# Ballistic and thermalised arrivals in a sputtered film

I treat the target and the substrate as two wide parallel plates at $x=0$ and $x=d$, with a uniform gas at rest between them. The target emits a steady flux $\Phi$ of sputtered atoms, counted per unit area and time. My premises, which are those of the Keller-Simmons model, are these:

- A fast atom travels along $+x$ until a single event thermalises it. The probability of this event per unit length is $1/L$, the same at each position.
- After the event the atom has lost its direction and diffuses with a constant coefficient $D$.
- Both plates capture each atom that reaches them, so the density $n$ of thermalised atoms obeys $n(0)=n(d)=0$.

The length $L$ is thus the mean path to thermalisation, which I keep distinct from the mean free path between collisions. I call an arrival *ballistic* if it happens before the thermalising event and *diffusive* if it happens after. The one dimensionless parameter is $u=d/L$.

## Problem 1. How many atoms are still fast at a distance $x$?

Find the flux of fast atoms at $x$, and the distribution of the places where atoms are thermalised.

**Solution.** Let $J_b(x)$ be the flux of fast atoms. In a slab of thickness $dx$ a fraction $dx/L$ of them is thermalised, so

$$\frac{dJ_b}{dx}=-\frac{J_b}{L},\qquad J_b(0)=\Phi .$$

The solution is

$$J_b(x)=\Phi\,e^{-x/L}.$$

At the substrate this gives the ballistic arrivals as a fraction of the emitted atoms:

$$f_b=\frac{J_b(d)}{\Phi}=e^{-u}.$$

The atoms missing from $J_b$ have become thermal. Per emitted atom, the probability of thermalisation between $x$ and $x+dx$ is

$$p(x)\,dx=\frac{1}{L}\,e^{-x/L}\,dx .$$

Integrated from $0$ to $d$ it gives $1-e^{-u}$, which together with $f_b$ accounts for each emitted atom.

## Problem 2. Where does a thermalised atom end up?

Atoms are thermalised in the plane $x=y$ at a steady rate $S$ per unit area. Find the fraction of them that diffuses to the substrate.

**Solution.** Away from the source plane the steady diffusion equation is $D\,n''=0$, so $n$ is linear on each side. With the boundary values zero I write

$$n(x)=\begin{cases}A\,x, & x<y,\\ B\,(d-x), & x>y.\end{cases}$$

Two conditions fix $A$ and $B$. The density is continuous at the source plane:

$$A\,y=B\,(d-y).$$

The flux $DA$ towards the target and the flux $DB$ towards the substrate together carry away what the source supplies:

$$DA+DB=S .$$

Solving the pair gives

$$A=\frac{S\,(d-y)}{D\,d},\qquad B=\frac{S\,y}{D\,d}.$$

The fraction that reaches the substrate is therefore

$$\frac{DB}{S}=\frac{y}{d},$$

and the fraction $1-y/d$ returns to the target. The diffusion coefficient has cancelled: it sets how much thermal vapour stands between the plates, but it does not change how that vapour is divided between them.

## Problem 3. How many thermalised atoms join the film?

Combine the two previous results to find the diffusive arrivals and the total arrivals per emitted atom.

**Solution.** An atom thermalised at $x$ reaches the substrate with probability $x/d$. I weight this with the distribution $p(x)$ of thermalisation places:

$$f_d=\int_0^d \frac{x}{d}\,\frac{e^{-x/L}}{L}\,dx .$$

With $t=x/L$ this becomes

$$f_d=\frac1u\int_0^u t\,e^{-t}\,dt=\frac{1-(1+u)\,e^{-u}}{u}=\frac{1-e^{-u}}{u}-e^{-u}.$$

Adding the ballistic part $f_b=e^{-u}$ cancels the last term:

$$f=f_b+f_d=\frac{1-e^{-u}}{u}.$$

This is the Keller-Simmons deposition law. The rest, $1-f$, is the fraction of emitted atoms that diffuses back to the target.

## Problem 4. Can I get the total without following single atoms?

Derive $f$ again from flux conservation, and find the density profile of the thermalised atoms.

**Solution.** Thermalisation moves an atom from the fast population to the thermal one, but the sum of the two is conserved. In the steady state the total flux $J$ is therefore the same at each $x$:

$$J=\Phi\,e^{-x/L}-D\,\frac{dn}{dx}.$$

I integrate both sides from $0$ to $d$. The diffusion term contributes $-D\,[n(d)-n(0)]=0$, which leaves

$$J\,d=\Phi\,L\,(1-e^{-u}),\qquad \frac{J}{\Phi}=\frac{1-e^{-u}}{u}.$$

This agrees with Problem 3. It also gives the deposition law a simple reading: the total flux equals the average of the fast flux over the gap.

Integrating from $0$ to a general $x$ instead gives the profile

$$n(x)=\frac{\Phi L}{D}\left[1-e^{-x/L}-\frac{x}{d}\,(1-e^{-u})\right].$$

It vanishes at both plates. Its slope at the substrate gives the diffusive flux there,

$$-D\,n'(d)=\Phi\left[\frac{1-e^{-u}}{u}-e^{-u}\right]=\Phi f_d ,$$

so the division into ballistic and diffusive arrivals is confirmed as well as their sum.

## Problem 5. What share of the film arrived fast?

Find the share $s(u)$ of the deposited atoms that arrived before thermalisation. Show that it falls steadily with $u$, and find how strongly it responds to a small change of $u$.

**Solution.** The share refers to deposited atoms, so I divide by $f$ and not by the emitted flux:

$$s=\frac{f_b}{f}=\frac{u\,e^{-u}}{1-e^{-u}}=\frac{u}{e^{u}-1}.$$

For $u>0$ we have $1-e^{-u}<u$, hence $s>e^{-u}$. The fast share of the film is larger than the fast fraction of the emitted atoms, because the atoms that return to the target have all been thermalised and do not count in the film.

For the trend I write the reciprocal as an integral:

$$\frac1s=\frac{e^u-1}{u}=\int_0^1 e^{ut}\,dt .$$

The integrand increases with $u$ for each $t>0$, so $1/s$ increases and $s$ decreases strictly. As $u\to0$ the integral tends to 1, and as $u\to\infty$ it grows without bound. The share therefore runs from 1 down to 0. Expanding the integrand to first order gives $1/s=1+u/2+O(u^2)$, so for small $u$

$$s=1-\frac u2+O(u^2).$$

For the sensitivity I differentiate $\ln s=\ln u-\ln(e^u-1)$:

$$\frac{d\ln s}{d\ln u}=1-\frac{u\,e^u}{e^u-1}=1-u-s .$$

The last step uses $u\,e^u/(e^u-1)=u+u/(e^u-1)$.

## Problem 6. Where do the two kinds of arrival balance?

(a) Find the value $u_c$ at which ballistic and diffusive arrivals are equal.

(b) Find the value $u_m$ at which the diffusive arrivals per emitted atom are largest.

**Solution.** (a) Equal arrivals mean $f_b=f_d$, which is the same as $s=1/2$. Hence

$$e^{u_c}=1+2u_c .$$

Since $s$ falls strictly from 1 to 0, there is one crossover at positive $u$. The equation is also satisfied by $u=0$, but that root entered when I multiplied by $u$: the share there is 1, not $1/2$.

To bracket the crossover I use $h(u)=e^u-1-2u$. It is negative at $u=1$, where $h=e-3$, and positive at $u=2$, where $h=e^2-5$. The root between them is

$u_c$ = 1.2564.

A closed form follows from $w=-(u+\tfrac12)$. The crossover equation turns into

$$w\,e^{w}=-\tfrac12\,e^{-1/2}.$$

The principal branch of the Lambert function gives $w=-\tfrac12$, the discarded root $u=0$. The crossover has $w<-1$ and lies on the lower branch:

$$u_c=-\tfrac12-W_{-1}\!\left(-\tfrac12 e^{-1/2}\right).$$

At the crossover the total arrivals are twice the ballistic ones, $f=2e^{-u_c}$, or 0.569 per emitted atom.

(b) Differentiating $f_d=[1-(1+u)e^{-u}]/u$ gives

$$\frac{df_d}{du}=\frac{(1+u+u^2)\,e^{-u}-1}{u^2}.$$

The numerator is zero at $u=0$ and has the derivative $u(1-u)e^{-u}$. It therefore rises until $u=1$ and then falls towards $-1$, so it changes sign once, from positive to negative. This is the maximum of $f_d$, and it satisfies

$$e^{u_m}=1+u_m+u_m^2 .$$

The root is $u_m$ = 1.793, where $f_d=u_m e^{-u_m}$ amounts to 0.298 per emitted atom.

The crossover comes first, $u_c<u_m$. Between the two values the diffusive arrivals still grow. Beyond $u_m$ both kinds of arrival decrease, and the film becomes more thermal because the ballistic part falls faster.

How do the ballistic and diffusive arrivals make up the total as $u$ grows? The plot shows $f_b$, $f_d$ and their sum $f$ per emitted atom against $u$, the only parameter. The ballistic and diffusive curves cross at $u_c$, and the diffusive one passes through its broad maximum at $u_m$, while the total falls throughout.

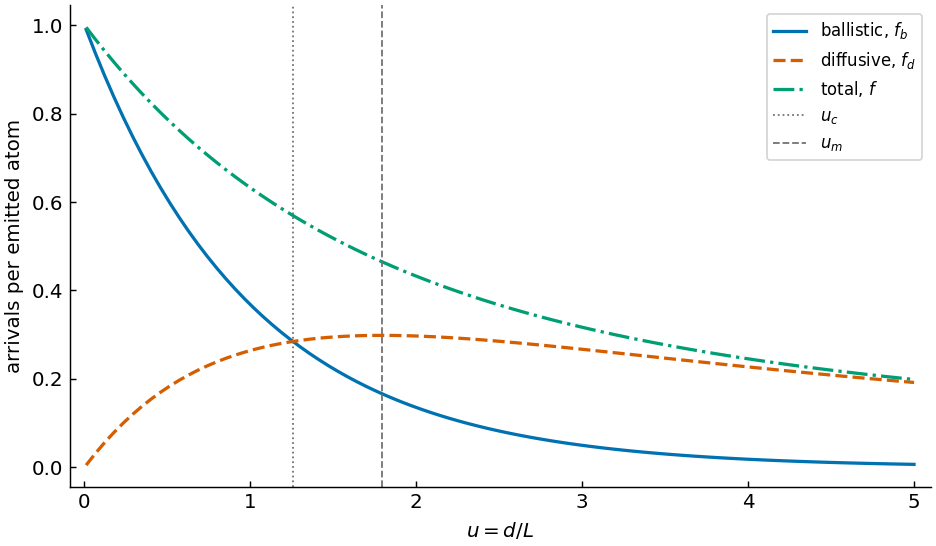

## Problem 7. Molybdenum sputtered in neon

Mo is sputtered in Ne with a thermalisation length $L$ = 300 mm and a target-to-substrate distance $d$ = 150 mm.

(a) Find the fate of the emitted atoms and the energetic share of the film.

(b) Find the distance at which ballistic and diffusive arrivals would be equal, and the change of neon density that gives the same balance at the original distance.

(c) Find the share if $L$ were shorter, with an assumed value of 270 mm.

**Solution.** (a) The parameter is $u=d/L$ = 0.500. The formulas of Problems 1 and 3 give, per emitted atom:

| Fate of a sputtered Mo atom | Formula | Fraction |
|---|---|---|
| reaches the substrate fast | $e^{-u}$ | 0.607 |
| reaches the substrate after thermalisation | $(1-e^{-u})/u-e^{-u}$ | 0.180 |
| returns to the target | $1-(1-e^{-u})/u$ | 0.213 |

The first two rows add up to the deposited fraction $f$ = 0.787. The energetic share of the film is

$$s=\frac{u}{e^u-1},$$

which is 77.1 %. The remaining 22.9 % of the film arrives as thermalised vapour. Since $u<u_c$, this film is on the ballistic side of the crossover.

(b) With $L$ fixed, the balance is reached at

$$d_c=u_c L,$$

which is 377 mm.

With $d$ fixed, the thermalisation length has to shrink to $d/u_c$, or 119 mm. I now add the premise that the thermalisation probability per unit length is proportional to the number density of neon, so that $L$ is inversely proportional to this density. The density then has to rise by the factor

$$\frac{u_c}{d/L},$$

which is 2.51. For an ideal gas at fixed temperature the pressure rises by the same factor.

This change has a price in deposition rate. At a fixed emitted flux $\Phi$, the rate changes by the ratio of the deposited fractions, $2e^{-u_c}/f$, and falls to 72.3 % of its former value.

(c) At the original setting the logarithmic sensitivity from Problem 5 is

$$\frac{d\ln s}{d\ln L}=-\frac{d\ln s}{d\ln u}=u+s-1,$$

which is 0.271. It is positive, so a shorter $L$ lowers the share. With the assumed length of 270 mm the full formula gives 74.8 % in place of 77.1 %. The film stays on the ballistic side of the crossover.